CONFINEMENT THRESHOLD SHIFT OF A NONPARABOLIC OXIDE CHANNEL

A hard-wall film of thickness t, with bulk conduction band E(1 + aE) = ħ²k²/(2m), has its lowest subband at

E₁ = [√(1 + 2aħ²π²/(mt²)) − 1]/(2a)

above the bulk band edge. At fixed low sheet density and temperature T, this confinement raises the threshold voltage by

ΔV = E₁/q − (kT/q) ln[1 + 2aE₁/(1 + 2akT)].

The first term is the rise of the subband edge. The second arises because nonparabolicity gives the raised subband a larger density of states. The shift is bounded by E₁/[q(1 + 2akT)] < ΔV < E₁/q, and it becomes E₁/q when either a or T tends to zero.

1. Premises and conventions

Energies E are measured upward from the bulk conduction-band edge E_c of the film. The charge q is positive, so an electron carries −q. The symbol k in the product kT is Boltzmann's constant; elsewhere k is a wave number. The band-edge mass m and the nonparabolicity a are positive, and the band is isotropic with one valley and two spin states.

(i) Inside the film, 0 < z < t, the envelope function ψ obeys

−(ħ²/2m)∇²ψ = E(1 + aE)ψ.   (1)

A plane wave inserted in (1) returns the bulk band. The barriers are infinitely high, so ψ = 0 at z = 0 and z = t.

(ii) A gate of work function Φ faces the film through an insulator of capacitance C per unit area. The film has electron affinity χ. The mobile electrons, of sheet density n, are the only charge outside the gate, and the field behind the film is zero.

(iii) The threshold voltage V_T is the gate voltage, relative to the Fermi level of the channel, at which n reaches a fixed value n_T. The quantities Φ, χ, C, m, a and T are the same in all films compared.

(iv) The density is low: results are taken to leading order as n_T → 0 at fixed T. By Gauss's law the field in the film is at most qn_T/ε_s, where ε_s is the film's permittivity. The potential drop across the film is therefore at most qn_T t/ε_s. It vanishes in this limit, which justifies the flat potential in (1).

(v) The lowest subband holds the electrons. Section 6 evaluates the weight of the second subband.

2. The subband edge

Write ψ = exp(iκ·r) u(z), where r and κ are the position and wave vector in the plane. Equation (1) then requires −u″ = λu, with

E(1 + aE) = (ħ²/2m)(κ² + λ).   (2)

For λ < 0, a solution that vanishes at z = 0 is proportional to sinh(√(−λ) z), which has no second zero. For λ = 0 it is proportional to z, which has none either. For λ > 0 it is sin(√λ z), and the condition at z = t gives √λ = jπ/t with j = 1, 2, 3, … The smallest value is λ = (π/t)².

The left side of (2) increases with E for E ≥ 0, so the lowest energy of the first subband lies at κ = 0. Define the parabolic confinement energy

ε₁ = ħ²π²/(2mt²).   (3)

The subband edge then satisfies

aE₁² + E₁ − ε₁ = 0.   (4)

The product of the two roots of (4) is −ε₁/a, which is negative. One root is therefore positive, and it belongs to the conduction band:

E₁ = [√(1 + 4aε₁) − 1]/(2a) = [√(1 + 2aħ²π²/(mt²)) − 1]/(2a).   (5)

Equation (4) also reads E₁ = ε₁/(1 + aE₁). Nonparabolicity thus lowers the subband edge below ε₁, and E₁ → ε₁ as a → 0. The edge of subband j follows from (5) when π is replaced by jπ.

3. The sheet density

In the plane, the states with wave number below κ number 2·πκ²/(2π)² = κ²/(2π) per unit area, the factor 2 counting spin. For the first subband, (2) gives

κ² = (2m/ħ²)E(1 + aE) − (π/t)².

Differentiation of κ²/(2π) with respect to E gives the density of states per unit area:

D(E) = (m/(πħ²))(1 + 2aE),  E ≥ E₁.   (6)

The thickness enters (6) through the lower limit E₁. Since D grows with energy, a higher subband edge starts at a higher density of states.

Let μ = E_F − E_c be the Fermi level measured from the bulk band edge. As n → 0 at fixed T, μ falls far below E₁ on the scale of kT, and the Fermi function becomes exp[(μ − E)/kT]. With x = E − E₁,

n = (m/(πħ²)) exp[(μ − E₁)/kT] ∫₀^∞ (1 + 2aE₁ + 2ax) exp(−x/kT) dx.

The integrals of exp(−x/kT) and x exp(−x/kT) are kT and (kT)². Hence

n = (mkT/(πħ²)) (1 + 2aE₁ + 2akT) exp[(μ − E₁)/kT].   (7)

Solving for the Fermi level gives

μ = E₁ + kT ln{πħ²n/[mkT(1 + 2aE₁ + 2akT)]}.   (8)

4. From Fermi level to gate voltage

The Fermi level of the gate lies at E_F − qV_G, and the vacuum level at the gate surface lies Φ above it. The vacuum level at the film lies at E_c + χ. If the gate's potential exceeds the film's by V_i, the electron energy at the film is higher by qV_i:

E_c + χ = E_F − qV_G + Φ + qV_i.

The gate charge per unit area balances the electrons, so V_i = qn/C. Therefore

qV_G = Φ − χ + μ + q²n/C.   (9)

At the fixed density n = n_T, every term except μ is the same in the films compared. A change of threshold is thus a change of μ divided by q.

5. The threshold shift

A rise needs a reference. Take a sheet with the same in-plane band and the same density, but with the confinement wave number π/t replaced by zero. Its band starts at E = 0, and its density of states is (6) for E ≥ 0. Its Fermi level μ₀ follows from (8) with E₁ = 0:

μ₀ = kT ln{πħ²n/[mkT(1 + 2akT)]}.   (10)

Subtracting (10) from (8) at n = n_T cancels the density:

ΔV = (μ − μ₀)/q = E₁/q − (kT/q) ln[1 + 2aE₁/(1 + 2akT)].   (11)

The logarithm is positive, so ΔV < E₁/q. The inequality ln(1 + y) < y for y > 0, used with y = 2aE₁/(1 + 2akT), gives the lower bound:

E₁/(1 + 2akT) < qΔV < E₁.   (12)

The replacement of ΔV by E₁/q therefore overestimates the shift by a fraction smaller than 2akT, whatever the thickness.

For two films of thickness t and t_r, the reference cancels. Equations (8) and (9) give

V_T(t) − V_T(t_r) = [E₁(t) − E₁(t_r)]/q − (kT/q) ln{[1 + 2aE₁(t) + 2akT]/[1 + 2aE₁(t_r) + 2akT]}.   (13)

The sensitivity to thickness follows from two derivatives. Since ε₁ varies as 1/t², differentiation of (4) gives

(1 + 2aE₁) dE₁/dt = −2ε₁/t.

Differentiation of (11) with respect to E₁ gives

d(qΔV)/dE₁ = 1 − 2akT/(1 + 2aE₁ + 2akT) = (1 + 2aE₁)/(1 + 2aE₁ + 2akT).

In their product the factor 1 + 2aE₁ cancels:

dΔV/dt = −(2ε₁/(qt))/(1 + 2aE₁ + 2akT).   (14)

A thinner film thus has a higher threshold, and nonparabolicity weakens this dependence through the denominator.

6. Numerical illustration

Consider a model channel of thickness t = 3 nm at 300 K, representing In₂O₃ under HfO₂. The assumed parameters are a band-edge mass of 0.2 free-electron masses, a nonparabolicity a = 0.5 eV⁻¹ and a relative film permittivity of 9. The threshold criterion is n_T = 10¹⁰ cm⁻². The results belong to this model. The insulator's capacitance is not needed, because its term in (9) cancels.

Equation (11) gives the confinement shift ΔV, which is plotted against film thickness at 300 K for a band-edge mass of 0.2 free-electron masses and a = 0.5 eV⁻¹, together with its upper bound E₁/q and the parabolic limit ε₁/q. All three rise as the film is thinned, and ΔV stays close below E₁/q. The parabolic limit lies higher, by a margin that grows toward small thickness.

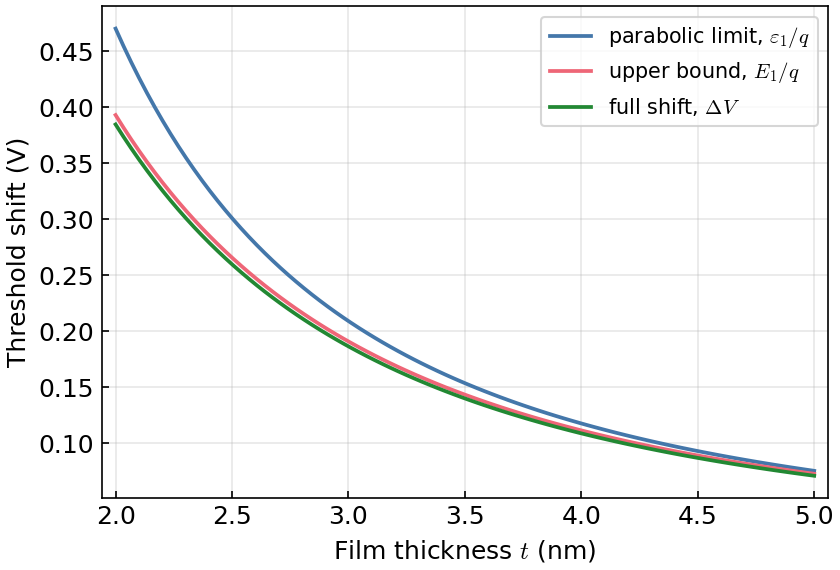

Equation (3) gives ε₁ = 0.209 eV, and (5) gives E₁ = 0.191 eV. The thermal energy is kT = 25.9 meV, so 2akT = 0.0259. The logarithmic term in (11) amounts to 4.41 mV, and the confinement shift is

ΔV = 0.186 V.

The lower bound in (12) is 0.186 V and the upper bound is 0.191 V.

For comparison, take a film of the same model with t_r = 5 nm. Its subband edge lies at 0.0726 eV, and (13) gives

V_T(t) − V_T(t_r) = 0.116 V.

At the smaller thickness, (14) gives a threshold rise of 0.114 V per nanometre of thinning. To first order, a thickness decrease of 0.1 nm therefore raises the threshold by 11.4 mV.

The premises can be checked at the chosen density. By (7), the Boltzmann factor exp[(μ − E₁)/kT] is 0.0038 in the thinner film and 0.0042 in the thicker one. The ratio of second-subband to first-subband density is

{[1 + 2aE₂ + 2akT]/[1 + 2aE₁ + 2akT]} exp[−(E₂ − E₁)/kT],

which follows from (7) applied to each subband. In the thicker film it equals 6.7 × 10⁻⁴. The bound qn_T t_r/ε_s on the potential drop across that film is 1.0 mV, less than one twentieth of kT/q.